Transcorrelation with a frozen Gaussian geminal: two-body operator and factorised three-body integrals

1. Premises and conventions

Atomic units are used: lengths in bohr, energies in hartree. The position vector of electron i is r_i. The difference r_ij = r_i − r_j is a vector, s_ij = |r_ij| is its length, and s stands for s₁₂. A prime on u means d/ds.

(P1) N electrons move nonrelativistically in the potential v of clamped point nuclei:

H = −½ Σ_i ∇_i² + Σ_i v(r_i) + Σ_(i<j) 1/s_ij.   (1)

(P2) An eigenfunction Ψ of H is written with a Jastrow factor built from Gaussian geminals:

Ψ = exp(τ) Φ,   τ = Σ_(i<j) u_ij,   u_ij = u(s_ij),
u(s) = −Σ_g c_g e_g,   e_g = exp(−a_g s²).   (2)

The sum over g is finite, the c_g are real and a_g > 0. "Frozen" means that c_g and a_g are fixed in advance and are the same for every pair, whatever its spin.

(P3) The orbitals φ_p are real and orthonormal. Each is a finite combination of Gaussians multiplied by polynomials, hence smooth. Their pair densities are ρ_pq(r) = φ_p(r) φ_q(r) = ρ_qp(r).

2. The similarity transformation

By (P2), τ is real, smooth, bounded with bounded derivatives, and symmetric under exchange of electrons. Multiplication by exp(±τ) therefore preserves square integrability and antisymmetry. Define the transcorrelated Hamiltonian

H̃ = exp(−τ) H exp(τ).

Then HΨ = EΨ is equivalent to H̃Φ = EΦ, with the same E.

The potentials in (1) are multiplicative and commute with exp(τ). For the kinetic energy, the product rule gives

∇_i [exp(τ) Φ] = exp(τ) [∇_i + (∇_i τ)] Φ.

Apply it a second time:

exp(−τ) ∇_i² [exp(τ) Φ] = [∇_i² + 2(∇_i τ)·∇_i + (∇_i² τ) + |∇_i τ|²] Φ.

Multiply by −½ and sum over electrons:

H̃ = H − Σ_i [½(∇_i² τ) + (∇_i τ)·∇_i + ½|∇_i τ|²].   (3)

3. Two-body and three-body parts

Electron i occurs in the pairs (i, j) with j ≠ i, so ∇_i τ = Σ_(j≠i) ∇_i u_ij. The first two terms in the bracket of (3) are linear in u and are sums over pairs. The third is a square. Separate its diagonal terms from its cross terms:

|∇_i τ|² = Σ_(j≠i) |∇_i u_ij|² + 2 Σ_(j<k; j,k≠i) ∇_i u_ij·∇_i u_ik.   (4)

In the sum over i, each pair is met twice, once from each end. Each triple is met three times, once with each member as the differentiated electron. The factor 2 in (4) cancels the ½ in (3). Hence

H̃ = H − Σ_(i<j) K_ij − Σ_(i<j<k) L_ijk,   (5)

K₁₂ = Σ_(i=1,2) [½(∇_i² u₁₂) + ½|∇_i u₁₂|² + (∇_i u₁₂)·∇_i],   (6)

L₁₂₃ = ∇₁u₁₂·∇₁u₁₃ + ∇₂u₂₁·∇₂u₂₃ + ∇₃u₃₁·∇₃u₃₂.   (7)

No term of (4) contains more than three electrons, so (5) has no four-body part. Note the sign convention: K and L are subtracted from H.

Since u depends on the distance s, the chain rule gives

∇₁u₁₂ = −∇₂u₁₂ = (u′/s) r₁₂,   ∇₁²u₁₂ = ∇₂²u₁₂ = u″ + 2u′/s.

The two halves of the multiplicative terms in (6) are equal and add up:

K₁₂ = u″ + 2u′/s + (u′)² + (u′/s) r₁₂·(∇₁ − ∇₂).   (8)

The last term is called the drift term.

Integration by parts shows that the adjoint of (∇_i u)·∇_i is −(∇_i u)·∇_i − (∇_i² u). The combination (∇_i u)·∇_i + ½(∇_i² u) is thus anti-Hermitian, and K₁₂ is the Hermitian function (u′)² plus an anti-Hermitian operator. L₁₂₃ is a real multiplicative function and is Hermitian. For nonconstant u, H̃ is not Hermitian. Its adjoint is exp(τ) H exp(−τ), so the left eigenfunction belonging to Φ is exp(τ)Ψ = exp(2τ)Φ.

4. K for the Gaussian geminal

Abbreviate B(s) = Σ_g c_g a_g e_g. From de_g/ds = −2a_g s e_g,

u′ = 2sB,   u″ = Σ_g c_g (2a_g − 4a_g² s²) e_g.   (9)

The factor s in u′ cancels both denominators in (8):

u″ + 2u′/s = u″ + 4B = Σ_g c_g (6a_g − 4a_g² s²) e_g,
(u′)² = 4s²B²,
u′/s = 2B.

Insert these in (8):

K₁₂ = Σ_g c_g (6a_g − 4a_g² s²) e_g + 4s² (Σ_g c_g a_g e_g)²
      + 2 (Σ_g c_g a_g e_g) r₁₂·(∇₁ − ∇₂).   (10)

Every coefficient in (10) is a sum of polynomials times Gaussians and is bounded. As s → 0 the square term and the drift vector 2B r₁₂ vanish, and the multiplicative part tends to

K(0) = 6 Σ_g c_g a_g.   (11)

This value is finite. The pair interaction 1/s − K₁₂ in H̃ therefore keeps the Coulomb singularity 1/s with unchanged coefficient.

5. The cusp of Φ

In this section let u be any function that is smooth for s ≥ 0, with the slope u′(0) left open. Let electrons 1 and 2 meet at a point away from the nuclei and the other electrons. Write ∇ for the gradient with respect to r₁₂, and ∇_c for that with respect to the centre (r₁ + r₂)/2. Then

∇₁ = ∇ + ½∇_c,   ∇₂ = −∇ + ½∇_c.

The kinetic energy of the pair becomes −∇² − ¼∇_c². The drift term of (8) becomes 2u′ ∂/∂s.

(P4) Near s = 0 the lowest partial wave of Φ in r₁₂ has the form

Φ_ℓ = s^ℓ (f₀ + f₁ s + f₂ s² + …) Θ_ℓ,   f₀ ≠ 0.   (12)

Here Θ_ℓ is a spherical harmonic of degree ℓ in the direction of r₁₂. The coefficients are smooth in the remaining coordinates, and the expansion may be differentiated term by term. Antisymmetry requires even ℓ for a singlet pair and odd ℓ for a triplet pair.

Insert (12) in H̃Φ = EΦ and use

∇²(sⁿ Θ_ℓ) = [n(n + 1) − ℓ(ℓ + 1)] s^(n−2) Θ_ℓ.

The order s^(ℓ−2) vanishes identically. At order s^(ℓ−1) there are four contributions:

from −∇²:   −2(ℓ + 1) f₁
from 1/s:   f₀
from −2u′/s:   −2u′(0) f₀
from −2u′ ∂/∂s:   −2ℓ u′(0) f₀

The drift terms of K₁ₖ and K₂ₖ, for a third electron k, contain ∇ in the combination (∇₁u₁ₖ − ∇₂u₂ₖ)·∇. Its coefficient is of order s, so it contributes at order s^ℓ. All remaining terms have bounded coefficients and do not differentiate with respect to r₁₂, so they too start at order s^ℓ.

The four contributions must sum to zero:

f₁/f₀ = 1/[2(ℓ + 1)] − u′(0).   (13)

With u = 0, (13) is the cusp condition of Ψ itself: ½ for ℓ = 0 and ¼ for ℓ = 1. Three consequences follow.

(a) By (9) the Gaussian geminal has u′(0) = 0. Hence Φ has the same cusp as Ψ, for every choice of c_g and a_g.

(b) Removing the cusp in channel ℓ requires u′(0) = 1/[2(ℓ + 1)]. No finite sum (2) has this slope.

(c) The partial wave ℓ of a smooth function is s^ℓ times an expansion in s², so it has f₁ = 0. No finite sum of determinants built from the orbitals of (P3) satisfies (13) with the Gaussian geminal and f₀ ≠ 0.

6. Factorisation of the three-body integrals

Because L₁₂₃ is multiplicative, its matrix elements contain the orbitals through pair densities:

⟨pqt|L|p′q′t′⟩ = ∭ ρ_pp′(r₁) ρ_qq′(r₂) ρ_tt′(r₃) L₁₂₃ d³r₁ d³r₂ d³r₃.   (14)

The gradient of u is bounded and the pair densities are absolutely integrable. By Fubini's theorem the integrations may be done in any order.

Take the first term of (7). At fixed r₁, the factor ∇₁u₁₂ depends on r₂ and not on r₃, while ∇₁u₁₃ depends on r₃ and not on r₂. The two inner integrals separate, and each has the form

V_qq′(r) = ∫ ∇_r u(|r − r′|) ρ_qq′(r′) d³r′.   (15)

The gradient acts on the field point r. V_qq′ is a vector field, symmetric in its two indices. The first term of (14) is therefore

∫ ρ_pp′(r) V_qq′(r)·V_tt′(r) d³r.

In the second and third terms of (7), electrons 2 and 3 take the role of electron 1. Rename the position of the differentiated electron r in each case and add:

⟨pqt|L|p′q′t′⟩ = ∫ [ρ_pp′ V_qq′·V_tt′ + ρ_qq′ V_pp′·V_tt′ + ρ_tt′ V_pp′·V_qq′] d³r.   (16)

The nine-dimensional integral has become an integral over one point in three dimensions, without approximation. With a quadrature of M points r_ν and weights w_ν,

⟨pqt|L|p′q′t′⟩ ≈ Σ_ν w_ν [ρ_pp′ V_qq′·V_tt′ + ρ_qq′ V_pp′·V_tt′ + ρ_tt′ V_pp′·V_qq′](r_ν).   (17)

Both (16) and (17) are unchanged by swapping the indices within a pair and by permuting the three pairs. These operations form a group of order 2³·3! = 48.

For N_b orbitals there are N_b(N_b + 1)/2 pairs. Each needs four numbers per point, one for ρ and three for V. A table of 2N_b(N_b + 1)M numbers thus yields any of the N_b⁶ integrals in a number of operations proportional to M.

7. V for Gaussian pair densities

By the Gaussian product theorem and (P3), every pair density is a finite combination of normalised spherical Gaussians and their derivatives. Put the origin at the centre of one such Gaussian. Write R = |r|, and x₁, x₂, x₃ for the components of r:

G(r) = (ζ/π)^(3/2) exp(−ζR²).

To convolve G with one geminal term, complete the square:

a_g |r − r′|² + ζ|r′|² = (a_g + ζ) |r′ − a_g r/(a_g + ζ)|² + μ_g R²,
μ_g = a_g ζ/(a_g + ζ).

The integral over r′ supplies [π/(a_g + ζ)]^(3/2). Therefore

U(r) = ∫ u(|r − r′|) G(r′) d³r′ = −Σ_g c_g [ζ/(a_g + ζ)]^(3/2) exp(−μ_g R²).   (18)

Define the radial functions

A_k(R) = Σ_g c_g [ζ/(a_g + ζ)]^(3/2) (2μ_g)^k exp(−μ_g R²).   (19)

Then U = −A₀ and ∂_m A_k = −x_m A_(k+1), where ∂_m = ∂/∂x_m. Repeated differentiation gives

∂_α U = x_α A₁,
∂_α ∂_m U = δ_αm A₁ − x_α x_m A₂,
∂_α ∂_m ∂_n U = −(δ_αm x_n + δ_αn x_m + δ_mn x_α) A₂ + x_α x_m x_n A₃.   (20)

Differentiation commutes with convolution. The field (15) of G is thus ∇U, and the field of a derivative of G is the same derivative of ∇U. Every V is available in closed form, so the error of (17) is that of the outer quadrature.

8. Contraction with a closed-shell determinant

Let D be a normalised determinant with N_o doubly occupied orbitals. Define

E_L = ⟨D| Σ_(i<j<k) L_ijk |D⟩.

By (5), the three-body operator contributes −E_L to ⟨D|H̃|D⟩. The Slater–Condon rule for a three-body operator reads

E_L = (1/6) Σ_(ω₁,ω₂,ω₃) Σ_Π sgn(Π) ⟨ω₁ω₂ω₃| L₁₂₃ |Π(ω₁ω₂ω₃)⟩.   (21)

The ω run over the occupied spin orbitals and Π over the six permutations of three objects. Terms with a repeated spin orbital cancel in the sum over Π, so the sums are unrestricted.

Relabelling the electrons shows that the three terms of (7) contribute equally to (21). Keep the first and replace 1/6 by ½.

L does not act on spin. All spins within one cycle of Π must therefore agree, and each cycle gives a factor 2. With p, q, t now running over occupied spatial orbitals, the integrands are:

identity, three cycles:   +8 ρ_pp V_qq·V_tt
exchange of 2 and 3, two cycles:   −4 ρ_pp V_qt·V_tq
exchange of 1 and 2, or of 1 and 3:   −4 ρ_pq V_qp·V_tt each
the two cyclic permutations, one cycle:   +2 ρ_pq V_qt·V_tp each

Do the orbital sums at each point before integrating. This defines the density-contracted intermediates

ρ = Σ_p ρ_pp,
W = Σ_p V_pp,
Q = Σ_(p,q) V_pq·V_pq,
Y_q = Σ_p φ_p V_pq,
X = Σ_q φ_q Y_q = Σ_(p,q) ρ_pq V_pq,
Z = Σ_q Y_q·Y_q.   (22)

Here ρ is the density per spin, half the electron density. W, Y_q and X are vectors; Q and Z are scalars. For the cyclic terms, use ρ_pq = φ_p φ_q:

Σ_(p,q,t) φ_p φ_q V_qt·V_tp = Σ_t (Σ_q φ_q V_qt)·(Σ_p φ_p V_pt) = Z.

The four rows sum to 8ρ|W|² − 4ρQ − 8X·W + 4Z. With the prefactor ½,

E_L = ∫ [4ρ|W|² − 2ρQ − 4X·W + 2Z] d³r.   (23)

No intermediate has more than two orbital sums. Given φ_p and V_pq on the grid, (23) takes a number of operations proportional to M N_o², and no six-index quantity is formed. Every orbital index in ρ, W, Q, X and Z is contracted, so these five are invariant under orthogonal mixing of the occupied orbitals.

Check with one occupied orbital. Then ρQ, X·W and Z all equal ρ|W|², and the bracket is (4 − 2 − 4 + 2)ρ|W|² = 0. This is the required value, since two electrons form no triple.

9. Illustration: a one-centre valence model of CH₄

Model. Eight valence electrons occupy four bond orbitals; no core orbital is included. Carbon is at the origin. The protons lie along (1, 1, 1), (1, −1, −1), (−1, 1, −1) and (−1, −1, 1). Each bond orbital is taken as the hybrid ½(φ₀ ± φ₁ ± φ₂ ± φ₃), with the signs of its direction, where

φ₀ = √G,   φ_m = σ x_m √G   (m = 1, 2, 3),   σ = √(2ζ).   (24)

These four functions are orthonormal, by parity and by ∫ x_m² G d³r = 1/(2ζ). The hybrids are an orthogonal mixture of them, so (23) may be evaluated with (24) directly.

The assumed orbital parameter is ζ = 0.6 bohr⁻². The assumed geminal has two terms: c₁ = 0.25 with a₁ = 0.5 bohr⁻², and c₂ = 0.15 with a₂ = 3 bohr⁻². All results below belong to this model. Equation (11) gives K(0) = 3.45 hartree. The exponents in (18) are μ₁ = 0.273 bohr⁻² and μ₂ = 0.500 bohr⁻².

Fields. Differentiating G shows that

ρ₀₀ = G,   ρ_0m = −∂_m G/σ,   ρ_mn = δ_mn G + ∂_m ∂_n G/σ².

By section 7,

V₀₀ = ∇U,   V_0m = −∇∂_m U/σ,   V_mn = δ_mn ∇U + ∇∂_m ∂_n U/σ².   (25)

A rotation about the origin leaves φ₀ unchanged and mixes φ₁, φ₂, φ₃ orthogonally. The integrand of (23) is therefore a function of R, and it suffices to evaluate it at r = (0, 0, R). There (20) and (25) give the following nonzero components, up to the symmetry V_pq = V_qp:

z component of V₀₀:   b₀ = RA₁
z component of V₀₃:   b₁ = (R²A₂ − A₁)/σ
z component of V₃₃:   b₂ = RA₁ + (R³A₃ − 3RA₂)/σ²
z component of V₁₁ and V₂₂:   b₃ = RA₁ − RA₂/σ²
x component of V₀₁, y component of V₀₂:   b₄ = −A₁/σ
x component of V₁₃, y component of V₂₃:   b₅ = −RA₂/σ²

Intermediates. At this point φ₁ = φ₂ = 0 and φ₃ = ξ√G, with ξ = σR. The vectors W and X point along z. From (22),

ρ = G (1 + ξ²),
W_z = b₀ + b₂ + 2b₃,
Q = b₀² + 2b₁² + b₂² + 2b₃² + 4b₄² + 4b₅²,
X_z = G (b₀ + 2ξb₁ + ξ²b₂),
Z = G [(b₀ + ξb₁)² + (b₁ + ξb₂)² + 2(b₄ + ξb₅)²].   (26)

Grid. The angular integral gives 4π. Use the trapezoidal rule on the half-line with step h, and drop the points beyond R_max = 6 bohr:

R_ν = νh,   w_ν = 4πh R_ν²,   ν = 1, …, M,   h = R_max/M.   (27)

Reference value without the fields V. Define the density matrix per spin,

γ_ij = Σ_p φ_p(r_i) φ_p(r_j) = √[G(r_i) G(r_j)] (1 + 2ζ r_i·r_j).

Doing the orbital sums in (21) first, with the spin factors of section 8, gives

E_L = ∭ ∇₁u₁₂·∇₁u₁₃ [4γ₁₁γ₂₂γ₃₃ − 2γ₁₁γ₂₃² − 4γ₁₂²γ₃₃ + 2γ₁₂γ₂₃γ₃₁] d³r₁ d³r₂ d³r₃.   (28)

Its four terms correspond in order to those of (23). By (9),

∇₁u₁₂·∇₁u₁₃ = 4 r₁₂·r₁₃ Σ_(g,g′) c_g c_g′ a_g a_g′ exp(−a_g s₁₂² − a_g′ s₁₃²).

Each term of (28) is thus a polynomial in the products r_i·r_j times (ζ/π)^(9/2) exp(−Σ_(i,j) T_ij r_i·r_j). The symmetric matrix T has the rows

(ζ + a_g + a_g′, −a_g, −a_g′),   (−a_g, ζ + a_g, 0),   (−a_g′, 0, ζ + a_g′).

Each Cartesian direction contributes π^(3/2) (det T)^(−1/2), so

(ζ/π)^(9/2) ∭ exp(−Σ_(i,j) T_ij r_i·r_j) d³r₁ d³r₂ d³r₃ = (ζ³/det T)^(3/2).   (29)

Let C be a symmetric matrix. A factor Σ_(i,j) C_ij r_i·r_j in the integrand is generated by replacing T with T − λC and differentiating (29) at λ = 0. Multiplying by exp(λ) before differentiating generates 1 plus that factor. Four such derivatives, one for r₁₂·r₁₃ and one for each γ, give each term of (28) in closed form.

Results. The four terms, in hartree:

Term        Grid, M = 12     Closed form (28)
4ρ|W|²      0.15186     0.15186
−2ρQ        −0.068730     −0.068730
−4X·W       −0.051032     −0.051032
2Z          0.031827     0.031827
Sum         0.063924     0.063924

Dependence on the grid, with the relative error defined as (grid − closed form)/(closed form):

M     h (bohr)     E_L (hartree)     Relative error
4     1.50     0.0830732     0.30
6     1.00     0.0625215     −0.022
8     0.75     0.0639376     2.2 × 10⁻⁴
12    0.50     0.0639236     4.7 × 10⁻⁹

The three exchange terms together are negative and reduce E_L to a fraction 0.421 of the direct term ∫ 4ρ|W|² d³r. In this model the three-body operator contributes −E_L = −0.06392 hartree to ⟨D|H̃|D⟩, and twelve radial points reproduce the nine-dimensional integral with a relative error of magnitude 4.7 × 10⁻⁹.

The reduction of E_L to the single integral (23) lets the exchange terms be followed radius by radius: the figure shows the four terms and their sum, each multiplied by 4πR², for ζ = 0.6 bohr⁻² and the assumed geminal. The areas under the curves are the entries of the first table, and the terms −2ρQ and −4X·W together outweigh 2Z, which keeps the sum below the direct term. The sum is smooth and decays rapidly; the points mark where the grid with h = 0.50 bohr samples it in the range shown.

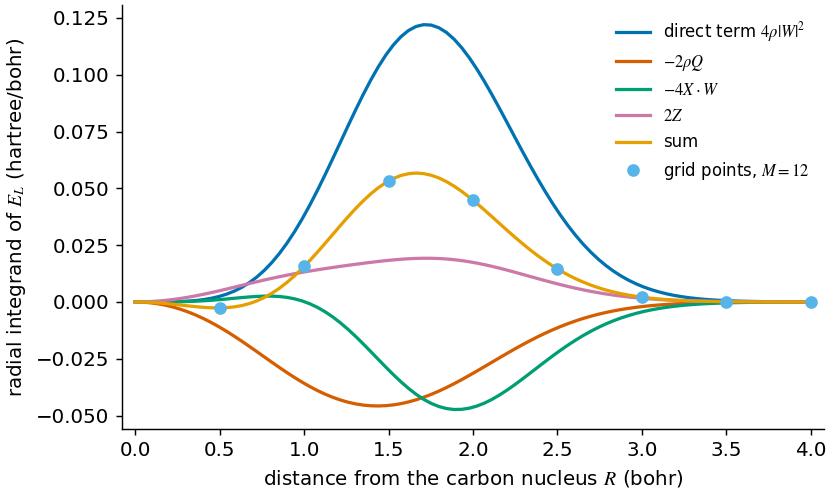

